# The hyperbolic-cosine distance of a complementary flash search cell

**The statement.** Two matched subthreshold cells are driven by $x$ and $-x$ about a common bias, and their thresholds are offset by $+w$ and $-w$. Before swing saturation they draw together

$$I=2I_0\cosh u,\qquad u=\frac{x-w}{U},\qquad U=\frac{nkT}{q}.\tag{1}$$

Near a match the excess current $\Delta I=I-2I_0$ is $I_0u^2$, a measure of the distance between the query voltage $x$ and the stored voltage $w$. Here $q>0$ is the elementary charge, $k$ is Boltzmann's constant, $T$ is the temperature, $n$ is the slope factor and $I_0$ is the current of either cell at $x=w$.

**Conventions.** The carriers are electrons. Sources and bodies are grounded, and both drains are held at one voltage $V_D>0$. Energies are measured from the electrochemical potential of the source, so that of the drain lies at $-qV_D$. A current is positive when electrons pass from source to drain. Reading is a steady state in which the stored charges do not change. The numbers are for $T=$ 150 K and $V_D=$ 0.05 V.

**1. Beside "thresholds": how a charge is compared with a voltage.** In the smallest cell the channel is a single site at potential $\psi$. A capacitance $C_1$ joins the control gate, at $V_G$, to a floating gate at $V_{fg}$ that holds the charge $Q$. A capacitance $C_2$ joins the floating gate to the site, and $C_3$ joins the site to the body. We take the capacitances as constant, give source and drain no capacitance to either node, and leave the mobile charge out of the electrostatics. Charge balance at the two nodes reads

$$C_1(V_{fg}-V_G)+C_2(V_{fg}-\psi)=Q,\qquad C_2(\psi-V_{fg})+C_3\psi=0.$$

The second equation gives $V_{fg}=(1+C_3/C_2)\psi$, and the first then gives

$$\psi=\frac{V_G+Q/C_1}{n},\qquad n=1+\frac{C_3}{C_1}+\frac{C_3}{C_2}.\tag{2}$$

An electron on the site has the energy $E=E_*-q\psi$, with a constant $E_*$. We define the threshold $V_T$ as the gate voltage at which $E=0$, so that

$$E=\frac{q(V_T-V_G)}{n},\qquad V_T=\frac{nE_*}{q}-\frac{Q}{C_1}.\tag{3}$$

Stored electrons therefore raise the threshold and leave $n$ unchanged. Offsets of $\pm w$ require the charges $Q_0\mp C_1w$ about a common value $Q_0$.

The assumed model capacitances $C_1=$ 0.06 fF, $C_2=$ 0.04 fF and $C_3=$ 0.012 fF give $n=$ 1.50 and $U=$ 19.4 mV. The stored value moves in steps of $q/C_1=$ 2.67 mV. Adding 15 electrons to one floating gate and removing as many from the other stores $w=$ 40.1 mV.

**2. Beside "cells": where the exponential comes from.** Let the carriers be independent, and let them enter and leave the site by single hops. A carrier on the site escapes to each contact at a rate $\gamma$ that does not depend on the voltages. Detailed balance then fixes the entry rates, because each contact acting alone must fill the site to its own Boltzmann occupation. That occupation is $b=e^{-E/kT}$ for the source and $rb$ for the drain, where $r=e^{-qV_D/kT}$. The mean occupation $N$ obeys

$$\frac{dN}{dt}=\gamma(b-N)+\gamma(rb-N).$$

In the steady state $N=(1+r)b/2$. The current is the net flow from the source, $q\gamma(b-N)$, which is

$$I_{\rm cell}=\frac{q\gamma}{2}(1-r)\,e^{-E/kT}.\tag{4}$$

The drain voltage enters through the factor $1-r$, which is independent of the gate, so the exponential law needs no condition $qV_D\gg kT$. By (3) and (4) the swing, defined as the change of gate voltage per decade of current, is $U\ln 10=$ 44.6 mV.

**3. Beside "driven by $x$ and $-x$": the signs.** The cell labelled $+$ has the gate voltage $V_b+x$ and the threshold $V_{T0}+w$. The cell labelled $-$ has $V_b-x$ and $V_{T0}-w$. By (3) their site energies are $E_\pm=E_0\mp kTu$, with $E_0=q(V_{T0}-V_b)/n$. Equation (4) then gives

$$I_\pm=I_0e^{\pm u},\qquad I_0=\frac{q\gamma}{2}(1-r)A,\qquad A=e^{-E_0/kT}.\tag{5}$$

The sum of the two currents is (1) for every $u$, with no expansion. Two sites, one in each cell, thus produce the whole result. The difference $I_+-I_-=2I_0\sinh u$ keeps the sign of $x-w$, which the sum discards.

The offsets have to be opposite. With $+w$ on both thresholds the sum would be $2I_0e^{-w/U}\cosh(x/U)$, whose minimum stays at $x=0$ whatever is stored.

We set the bias $V_{T0}-V_b=$ 0.15 V and assume $\gamma=$ 10¹⁰ s⁻¹. Then $E_0=$ 100 meV, $A=$ 4.37 × 10⁻⁴, $r=$ 0.0209 and $I_0=$ 0.342 pA. These values and all later ones belong to the model.

**4. Beside "near a match": how near.** Subtracting the floor $2I_0$ from (1) leaves

$$\Delta I=4I_0\sinh^2\frac u2=I_0u^2R(u),\qquad R(u)=\left[\frac{\sinh(u/2)}{u/2}\right]^2=1+\frac{u^2}{12}+\dots\tag{6}$$

The terms of $I_+$ and $I_-$ that are linear in $u$ cancel. Each cell contributes $I_0u^2/2$ in second order, so the coefficient of $u^2$ is the current of one cell. The series of $R$ has positive coefficients and even powers. Hence $R\ge1$, the parabola is a lower bound on the excess, and the ratio of the two grows with $|u|$.

| $x-w$ (mV) | $u$ | $I$ (pA) | $\Delta I$ (pA) | $I_0u^2$ (pA) |
|---|---|---|---|---|
| 5.0 | 0.258 | 0.708 | 0.0229 | 0.0228 |
| 20 | 1.03 | 1.08 | 0.398 | 0.364 |
| 40 | 2.06 | 2.74 | 2.05 | 1.46 |
| 60 | 3.09 | 7.58 | 6.89 | 3.28 |

The excess lies at most 10 percent above the parabola for $|u|\le$ 1.07, that is, for $|x-w|\le$ 20.8 mV. At the edge of this window it is 0.635 times the floor. Throughout the window, therefore, the signal is smaller than the current that has to be subtracted to obtain it.

How far from a match does the parabola describe the pair? The figure shows the two cell currents $I_\pm$, their sum (1) and the parabola $2I_0+I_0u^2$ against $x-w$ at $T=$ 150 K, where $I_0=$ 0.342 pA and $U=$ 19.4 mV. The sum and the parabola leave the floor together and stay close for $|x-w|\le$ 20.8 mV, but farther out one cell carries nearly all the current and the sum climbs exponentially above the parabola.

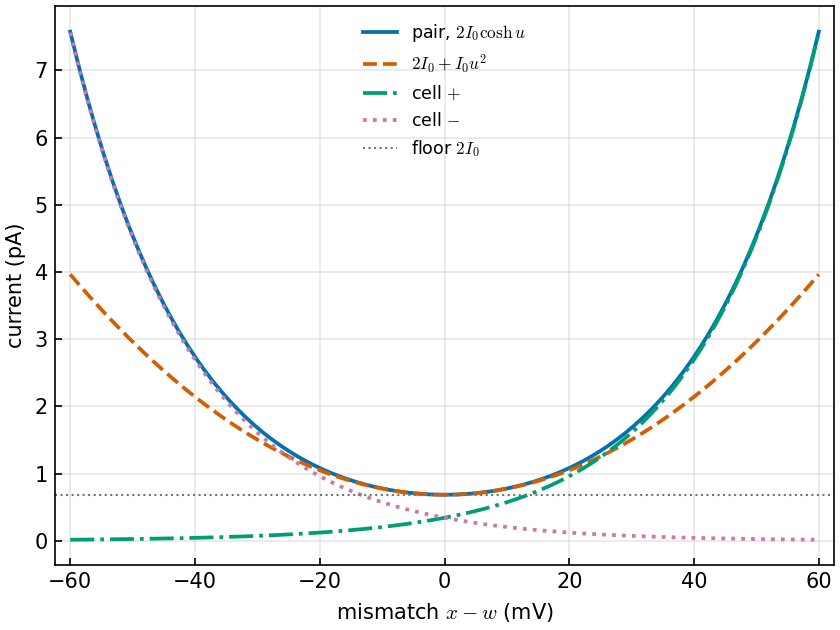

**5. Beside "subthreshold": how far below.** Now replace independence by Pauli exclusion, and let the site be one state, occupied with probability $p$. A contact whose Fermi function has the value $f$ at the site energy fills it at the rate $\gamma f(1-p)$ and empties it at the rate $\gamma(1-f)p$. The net rate is $\gamma(f-p)$, so the rate equation keeps its form, with $f(E)=b/(1+b)$ in place of $b$. The current is $q\gamma/2$ times

$$f(E)-f(E+qV_D)=\frac{(1-r)\,b}{(1+b)(1+rb)}.\tag{7}$$

The reciprocal of the denominator is at most 1 and at least $e^{-(1+r)b}\ge1-(1+r)b$. In both cells $b\le Ae^{|u|}$. The pair current with exclusion, $I_F$, thus falls short of (1) by a fraction $\sigma=1-I_F/I$ that obeys

$$0\le\sigma\le(1+r)Ae^{|u|}.\tag{8}$$

A sufficient condition for (1) to hold within a fraction $\eta$ is then

$$|x-w|\le V_{T0}-V_b-U\ln\frac{1+r}{\eta}.$$

For $\eta=$ 1 percent the right side is 60.3 mV. The condition restricts the difference $x-w$ and puts no limit on $x$ or $w$ separately.

The curvature at the match needs its own calculation, since the excess is a difference of currents. For any smooth positive law $I_\pm=I_0g(\pm u)$, the sum rises above its value at the match by $I_0g''(0)u^2+O(u^4)$, and $g''=g\,[(\ln g)'^2+(\ln g)'']$. A stationary point at the match thus follows from symmetry, while the coefficient in (6) follows from $\ln g=u$. Equation (7) has $g=e^u/[(1+Ae^u)(1+rAe^u)]$, which gives

$$g''(0)=(1-f_S)(1-f_D)\left[(1-f_S-f_D)^2-f_S(1-f_S)-f_D(1-f_D)\right],$$

with $f_S=A/(1+A)$ and $f_D=rA/(1+rA)$. At our bias $g''(0)=$ 0.9982. With the bias at threshold, $A=1$, it becomes $-r/(1+r)^3$, and the match is a local maximum of the current.

**6. Beside equation (1): from one site to a general channel.** Let a cell conduct at many energies in parallel, and let $E$ in (3) now be the energy of its barrier. We write

$$I_{\rm cell}=\int_{-\infty}^{\infty}K(E'-E)\,[f(E')-f(E'+qV_D)]\,dE',$$

where $K(s)\ge0$ is the current per unit energy at a height $s$ above the barrier. The premises are that both cells have the same $K$, that the gate shifts $E$ with constant $n$ and leaves $K$ unchanged, and that the Fermi functions are replaced by Boltzmann factors. The substitution $s=E'-E$ then takes the gate voltage out of the integral:

$$I_{\rm cell}=(1-r)Z\,e^{-E/kT},\qquad Z=\int_{-\infty}^{\infty}K(s)\,e^{-s/kT}ds.\tag{9}$$

If $Z$ is finite, (1) follows with $I_0=(1-r)ZA$. This is the general statement. The single site is the case $K(s)=(q\gamma/2)\delta(s)$, with $Z=q\gamma/2$. Conversely, at a given temperature a site with $\gamma=2Z/q$ reproduces the current of any such channel at every gate voltage. The shape of $K$ sets the height of the curve and has no effect on its width.

The inequality that led to (8) holds at each energy $E'$. Integrating it with the weight $K$ bounds the error of the Boltzmann premise:

$$0\le\sigma\le(1+r)Ae^{|u|}\,\frac{Z_2}{Z},\qquad Z_2=\int_{-\infty}^{\infty}K(s)\,e^{-2s/kT}ds.\tag{10}$$

For the single site $Z_2=Z$, and (10) reduces to (8).

**7. Beside "before swing saturation": when $Z$ is finite.** Take one spin-degenerate mode whose transmission rises over an energy width $W$ as $1/(1+e^{-s/W})$. By the Landauer formula $K$ is $2q/h$ times this transmission, where $h$ is Planck's constant. With $t=e^{-s/W}$ and $a=W/kT$,

$$Z=\frac{2qW}{h}\int_0^\infty\frac{t^{a-1}}{1+t}\,dt=\frac{2q}{h}\,\frac{\pi W}{\sin\pi a},\qquad 0<a<1.$$

Replacing $a$ by $2a$ gives $Z_2$, so that $Z_2/Z=1/(2\cos\pi a)$ for $a<1/2$. For $a\ge1$ the integral for $Z$ diverges at large $t$, which corresponds to energies below the barrier.

To pass that limit we keep the Fermi functions. The current is $(2q/h)[J(E)-J(E+qV_D)]$, with

$$J(E)=\int_{-\infty}^{\infty}\frac{dE'}{(1+e^{(E-E')/W})(1+e^{E'/kT})}.$$

For $W<kT$, dominated convergence gives $Je^{E/kT}\to\pi W/\sin\pi a$ as $E\to\infty$. The substitution $E'\to E-E'$ shows that $J$ is symmetric under the exchange of $W$ and $kT$. For $W>kT$ it follows that $Je^{E/W}\to\pi kT/\sin(\pi kT/W)$. Far below threshold the pair then still draws a hyperbolic cosine, but with $U=nW/q$, and the swing no longer falls on cooling. In this model "before swing saturation" means $T>W/k$.

An assumed width $W=$ 4 meV puts the crossover at 46.4 K and the saturated swing at 13.8 mV per decade. At 150 K we have $a=$ 0.309, $Z_2/Z=$ 0.887 and $I_0=$ 0.504 nA. The table gives the shortfall $\sigma$ in percent, from (7) for the site and from numerical integration with Fermi functions for the mode.

| $x-w$ (mV) | site | bound (8) | mode | bound (10) |
|---|---|---|---|---|
| 5.0 | 0.0490 | 0.0577 | 0.0434 | 0.0512 |
| 20 | 0.113 | 0.125 | 0.0997 | 0.111 |
| 40 | 0.344 | 0.351 | 0.303 | 0.311 |
| 60 | 0.973 | 0.984 | 0.849 | 0.873 |

The two values of $I_0$ differ by a factor of 1470. Each model nevertheless follows (1), with the same $U$, to within 1 percent in every row.

**8. Beside "matched": which errors change the shape.** Return to (5) and add errors $\epsilon_\pm$ to the two thresholds. With their mean $\epsilon_c=(\epsilon_++\epsilon_-)/2$ and half difference $\epsilon_d=(\epsilon_+-\epsilon_-)/2$, the sum becomes

$$I=2I_0\,e^{-\epsilon_c/U}\cosh\frac{x-w-\epsilon_d}{U}.\tag{11}$$

The mean error rescales the curve, the half difference moves its minimum, and the shape survives. A factor $\lambda$ in the prefactor of one cell is equivalent to a threshold error $-U\ln\lambda$, so (11) covers unequal prefactors too. Unequal slope factors give the two exponentials different voltage scales $U_\pm$. The third derivative of the sum at its minimum is then proportional to $U_+^{-2}-U_-^{-2}$, and the curve is no longer symmetric. Equal slope factors are thus the part of matching that the shape requires.

As a retention error, let the $+$ cell lose one electron, so that $\epsilon_+=-q/C_1$ and $\epsilon_-=0$. The minimum moves down in $x$ by 1.34 mV, and the floor rises by the factor 1.07. At the intended match $x=w$ the pair draws $I_0(e^{q/(C_1U)}+1)$. An undisturbed pair draws that current at $|x-w|=$ 7.41 mV, which is more than twice the threshold step itself. The cause is the difference in order: an error in one threshold enters the current linearly, while a mismatch of the query enters quadratically.

**9. Beside "distance": in what sense.** The function $D(u)=\Delta I/I_0$ is symmetric in $x$ and $w$, vanishes at $x=w$ and is positive elsewhere. For two successive displacements $u$ and $u'$, the addition theorems give

$$D(u+u')-D(u)-D(u')=8\sinh\frac u2\,\sinh\frac{u'}2\,\cosh\frac{u+u'}2.$$

The right side is positive for $u,u'>0$, so $D$ violates the triangle inequality. Its square root $2\sinh(|u|/2)$ violates it too, because $\sinh(\alpha+\beta)>\sinh\alpha+\sinh\beta$ for positive arguments. A metric in the strict sense is recovered by inverting (1): $U\operatorname{arcosh}(I/2I_0)=|x-w|$. Since this inversion is monotonic, single pairs rank stored values in the order of $|x-w|$.

For a stored vector, connect several pairs with equal $I_0$ and $U$ to one line held at $V_D$. Their excess currents add. If every component obeys $|u_j|\le u_m$, equation (6) gives

$$I_0\sum_ju_j^2\le\Delta I_{\rm line}\le R(u_m)\,I_0\sum_ju_j^2.$$

Two such lines are therefore ranked in Euclidean order whenever their squared distances from the query differ by a factor greater than $R(u_m)$.

Without that condition the order can reverse. Let one line have the mismatches (60, 0) mV and another (45, 45) mV. The second is farther from the query, at a Euclidean distance of 63.6 mV. Yet it draws the smaller excess, 5.67 pA against 6.89 pA, because the hyperbolic cosine weights one large mismatch more heavily than the parabola does.

**10. Beside $T$: what cooling sharpens.** Take $\gamma$, the capacitances, the thresholds and the applied voltages in (5) as independent of temperature. Near a match the excess relative to the floor is $(x-w)^2/(2U^2)$, which scales as $T^{-2}$, while the quadratic window of comment 4 shrinks in proportion to $T$. Cooling from 300 K to 150 K thus raises the relative curvature by a factor of 4.0 and narrows the window from 41.7 mV to 20.8 mV.

The absolute curvature $I_0/U^2$ also contains $(1-r)e^{-E_0/kT}$. Over the same interval $I_0$ falls by a factor of 41.8, so the excess current for a given small mismatch falls by a factor of 10.5. At this fixed bias the pair at 150 K has the greater contrast against its floor and the smaller signal current.